## Thermal electron cloud in a nearly empty pinned photodiode

A pinned photodiode stores its electrons in a fully depleted n-type layer between two p-type regions. Let the layer have uniform donor density $N_d$ and permittivity $\varepsilon$. The coordinate $x$ runs across the layer, and $x=0$ is the plane where the field vanishes and the electrostatic potential $\phi$ has its maximum. Over the storage area $A$ the potential depends on $x$ alone. The elementary charge $q$ is positive, $N$ is the number of stored electrons, $\bar N$ its mean, and $N_s=\bar N/A$ the sheet density. The stored charge is counted as a magnitude, $Q=q\bar N$.

Let $E_F$ be the electrochemical potential (quasi-Fermi energy) of the stored electrons. The differential capacitance at fixed well potential is defined by

$$C=\left.\frac{dQ}{d(E_F/q)}\right|_{\phi(x)} = q^2\left.\frac{d\bar N}{dE_F}\right|_{\phi(x)} .$$

The subscript means that the whole profile $\phi(x)$ is held while $E_F$ changes. With this sign convention $C$ is positive, since adding electrons raises $E_F$.

**Result.** When the electrons are so few that their own charge can be dropped beside that of the donors, their density is

$$n(x)=n_0\,e^{-x^2/2L_D^2},\qquad L_D=\sqrt{\frac{\varepsilon kT}{q^2N_d}},$$

and

$$N_s=\sqrt{2\pi}\,n_0L_D,\qquad C=\frac{Q}{kT/q}.$$

### The well

Both derivations start from the same electrostatics. With the donors as the charge in the layer, Poisson's equation is

$$\frac{d^2\phi}{dx^2}=-\frac{qN_d}{\varepsilon}.$$

Two integrations from $x=0$, where $d\phi/dx=0$ and $\phi=\phi_m$, give

$$\phi(x)=\phi_m-\frac{qN_d}{2\varepsilon}x^2,\qquad \mathcal E(x)=-\frac{d\phi}{dx}=\frac{qN_d}{\varepsilon}x .$$

An electron has charge $-q$, so the force on it is $-q\mathcal E=-(q^2N_d/\varepsilon)x$. This is a linear restoring force towards $x=0$. The parabola is continued over the whole $x$ axis in both derivations, and the part of the cloud that this places outside the layer is computed in the last section.

### First derivation: equilibrium statistics

**Local density.** Take a single conduction band with isotropic effective mass $m$ and two spin states. Its edge lies at

$$U(x)=U_0+\frac{q^2N_d}{2\varepsilon}x^2,$$

where $U_0$ is the edge energy at the potential maximum. In equilibrium $E_F$ is the same at every $x$. With Maxwell–Boltzmann occupation, the density is the integral over momentum

$$n(x)=\frac{2}{(2\pi\hbar)^3}\int_0^\infty 4\pi p^2\,\exp\!\left[-\frac{p^2/2m+U(x)-E_F}{kT}\right]dp .$$

The momentum integral is $\int_0^\infty p^2e^{-p^2/2mkT}dp=\sqrt{\pi/2}\,(mkT)^{3/2}$, so

$$n(x)=N_c\,e^{-[U(x)-E_F]/kT},\qquad N_c=2\left(\frac{mkT}{2\pi\hbar^2}\right)^{3/2}.$$

**Shape.** Insert the parabolic band edge:

$$n(x)=N_c\,e^{(E_F-U_0)/kT}\exp\!\left[-\frac{q^2N_d}{2\varepsilon kT}x^2\right].$$

The prefactor is the density at $x=0$, hence $n_0=N_ce^{(E_F-U_0)/kT}$. Comparing the second exponent with $-x^2/2L_D^2$ gives

$$L_D^2=\frac{\varepsilon kT}{q^2N_d}.$$

The cloud is a Gaussian sheet of standard deviation $L_D$.

**Sheet density.** The substitution $x=L_Dy$ and the integral $\int_{-\infty}^{\infty}e^{-y^2/2}dy=\sqrt{2\pi}$ give

$$N_s=\int_{-\infty}^{\infty}n\,dx=\sqrt{2\pi}\,n_0L_D .$$

**Capacitance.** The number of electrons is therefore

$$\bar N=A\sqrt{2\pi}\,L_DN_c\,e^{(E_F-U_0)/kT}.$$

At fixed $\phi(x)$ both $U_0$ and $L_D$ are constants, and $E_F$ appears in the exponent alone. Differentiation gives $d\bar N/dE_F=\bar N/kT$, and so

$$C=q^2\frac{\bar N}{kT}=\frac{q\bar N}{kT/q}=\frac{Q}{kT/q}.$$

### Second derivation: motion and number fluctuations

This route follows one electron in time to find the shape of the cloud. It then obtains the capacitance from the fluctuations of the electron number.

**Equation of motion.** Let $\mu_n$ be a constant electron mobility. The drift velocity in the well is

$$v=-\mu_n\mathcal E=-\frac{x}{\tau},\qquad \tau=\frac{\varepsilon}{q\mu_nN_d}.$$

The Einstein relation gives the diffusion coefficient $D=\mu_nkT/q$. Let $w(x,t)$ be the probability density of the electron's position. Its flux is $-xw/\tau-D\,\partial w/\partial x$, and conservation of probability requires

$$\frac{\partial w}{\partial t}=\frac{\partial}{\partial x}\left(\frac{xw}{\tau}\right)+D\frac{\partial^2w}{\partial x^2}.$$

**Solution by characteristics.** Define the characteristic function $G(k,t)=\int_{-\infty}^{\infty}w\,e^{ikx}dx$. Multiply the equation by $e^{ikx}$ and integrate by parts, with $w$ vanishing at infinity. The drift term becomes

$$-\frac{ik}{\tau}\int x\,w\,e^{ikx}dx=-\frac{k}{\tau}\frac{\partial G}{\partial k},$$

and the diffusion term becomes $-Dk^2G$. The result is of first order:

$$\frac{\partial G}{\partial t}+\frac{k}{\tau}\frac{\partial G}{\partial k}=-Dk^2G .$$

Along a curve $k(t)=k_0e^{t/\tau}$ the left side is the total derivative $dG/dt$. Thus $d\ln G/dt=-Dk_0^2e^{2t/\tau}$ on that curve. Integrate from time zero to $t$, then replace $k_0$ by $ke^{-t/\tau}$:

$$G(k,t)=G\!\left(ke^{-t/\tau},0\right)\exp\!\left[-\frac{D\tau k^2}{2}\left(1-e^{-2t/\tau}\right)\right].$$

As $t\to\infty$ the first factor tends to $G(0,0)=1$, which is the normalisation of $w$. Every initial distribution therefore relaxes to

$$G(k,\infty)=e^{-D\tau k^2/2}.$$

This is the characteristic function of a Gaussian with zero mean and variance $D\tau$. The mobility cancels in the product:

$$D\tau=\frac{\mu_nkT}{q}\,\frac{\varepsilon}{q\mu_nN_d}=\frac{\varepsilon kT}{q^2N_d}=L_D^2 .$$

**Density of the cloud.** For independent electrons the mean density is $N_s$ times the stationary $w$:

$$n(x)=\frac{N_s}{\sqrt{2\pi}\,L_D}\,e^{-x^2/2L_D^2}.$$

Its value at $x=0$ is $n_0=N_s/(\sqrt{2\pi}L_D)$, which is the stated sheet density.

**Number fluctuations.** Now let the well exchange electrons with a reservoir at electrochemical potential $E_F$. At fixed well potential and for independent electrons, arrivals occur at a rate $g$ that does not depend on $N$. Each stored electron leaves at a rate $r$, also independent of $N$. Let $P_N$ be the stationary probability of finding $N$ electrons. The number changes in steps of one and cannot fall below zero, so the net flow between neighbouring values vanishes:

$$gP_N=r(N+1)P_{N+1}.$$

Summing over $N=0,1,2,\dots$ gives $g=r\bar N$. Multiplying first by $N+1$ and then summing gives $g(\bar N+1)=r\,\overline{N^2}$. Division by $r$ yields $\overline{N^2}=\bar N^2+\bar N$, so that

$$\overline{N^2}-\bar N^2=\bar N .$$

**From fluctuation to capacitance.** In equilibrium with the reservoir, the grand canonical probabilities are

$$P_N=\frac{Z_Ne^{NE_F/kT}}{\sum_{M}Z_Me^{ME_F/kT}},$$

where $Z_N$ is the canonical partition function of $N$ electrons in the well. At fixed $\phi(x)$ it does not depend on $E_F$. Differentiating $\bar N=\sum_N NP_N$ brings down one factor $N/kT$ from the numerator and subtracts $\bar N/kT$ from the normalisation:

$$\frac{d\bar N}{dE_F}=\frac{\overline{N^2}-\bar N^2}{kT}=\frac{\bar N}{kT}.$$

Multiplication by $q^2$ gives $C=q^2\bar N/kT=Q/(kT/q)$ again.

### A photon-counting pixel

Consider a model pixel with a mean of 10 electrons over 1 µm² at 300 K. Its assumed donor density is 10¹⁶ cm$^{-3}$ and its assumed relative permittivity is 12. The formulas give the following values for this model.

| Quantity | Value |
|---|---|
| Thermal voltage $kT/q$ | 25.9 mV |
| Standard deviation $L_D$ | 41.4 nm |
| Sheet density $N_s$ | 1.00 × 10⁹ cm$^{-2}$ |
| Peak density $n_0$ | 9.64 × 10¹³ cm$^{-3}$ |
| Capacitance $C$ | 0.0620 fF |

The capacitance is proportional to the charge, so the voltage for a finite change follows by integration:

$$\Delta\!\left(\frac{E_F}{q}\right)=\int\frac{dQ}{C}=\frac{kT}{q}\ln\frac{\bar N_2}{\bar N_1}.$$

Raising the mean from 10 to 11 electrons at fixed well potential takes 2.46 mV. While the pixel is connected to the reservoir, the standard deviation of its electron number is $\sqrt{\bar N}$, here 3.16 electrons. The corresponding charge variance is $q^2\bar N=kTC$.

Compared with the cloud at the model's donor density, the cloud at four times that density is half as wide and twice as high at its peak. The figure shows both profiles $n(x)$ for a mean of 10 electrons over 1 µm² at 300 K, with a relative permittivity of 12. The area under the two curves is the same, because $N_s$ is held fixed.

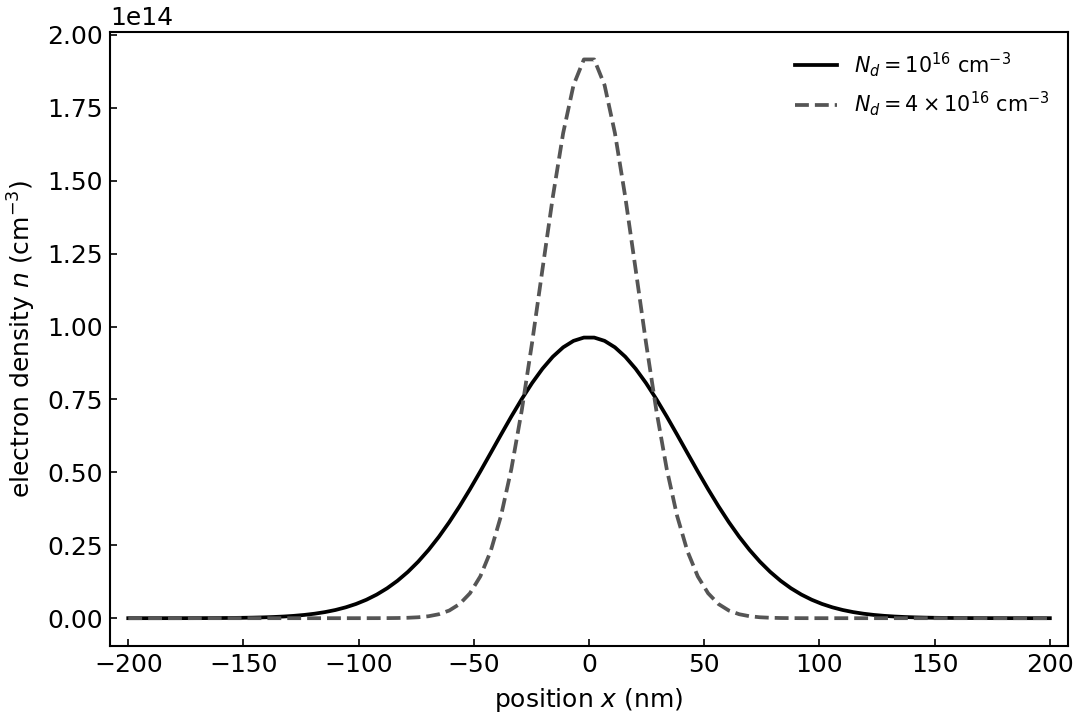

### What each route assumes

**Both routes** use uniform doping, a potential that does not vary over $A$, independent electrons, and a parabola continued beyond the layer.

- *Charge of the cloud.* Averaged over the area, Gauss's law with the electrons included gives $\mathcal E(x)=(q/\varepsilon)\int_0^x(N_d-n)\,dx'$. Since $n\le n_0$, the electrons weaken the donor field by a fraction of at most $n_0/N_d$ at any $x$. With the peak density in the table this ratio is 0.0096. The bound concerns the averaged charge; the repulsion between individual electrons is dropped as a premise.
- *Edges of the layer.* If the layer reaches a distance $b$ to either side of $x=0$, the Gaussian places a fraction $\operatorname{erfc}(b/\sqrt2L_D)$ of its electrons outside. For an assumed $b$ of 200 nm the fraction is 1.4 × 10⁻⁶.
- *Fixed well potential.* Suppose that added electrons also raise the band edge rigidly, with $dU_0/d\bar N=q^2/C_g$. Then $\bar N\propto e^{(E_F-U_0)/kT}$ gives $dE_F/d\bar N=kT/\bar N+q^2/C_g$. The total capacitance $C_t=q^2d\bar N/dE_F$ obeys $1/C_t=1/C+1/C_g$, so $C$ is then one of two capacitances in series.

**The first route** assumes equilibrium, Maxwell–Boltzmann occupation and a local classical density.

- *Occupation.* With $z=(p^2/2m+U-E_F)/kT$, the Fermi–Dirac value $1/(e^z+1)$ equals $e^{-z}/(1+e^{-z})$. Replacing it by $e^{-z}$ makes a relative error of at most $e^{-z}$, measured against $e^{-z}$. The largest $e^{-z}$ in the cloud is $n_0/N_c$. For an assumed effective mass of 0.3 free-electron masses this is 2.3 × 10⁻⁵.
- *Classical position.* The well is a harmonic oscillator of angular frequency $\omega=\sqrt{q^2N_d/\varepsilon m}$. By Bloch's theorem for the thermal oscillator, the quantum position distribution is also Gaussian. Its variance is $L_D^2\,(u/2)\coth(u/2)$ with $u=\hbar\omega/kT$. For the same assumed mass, the standard deviation exceeds $L_D$ by a fraction 2.4 × 10⁻⁴.

**The second route** needs neither a band mass nor a density of states. For the shape it assumes drift and diffusion with a constant mobility, the Einstein relation in its nondegenerate form, and a time long enough for the initial distribution to be forgotten. For the capacitance it assumes exchange with a reservoir in equilibrium, with $g$ and $r$ independent of $N$. Once the exchange is cut off, $N$ stays fixed and its fluctuations stop. The relaxed position distribution of each electron remains the same Gaussian, because its derivation did not use the exchange.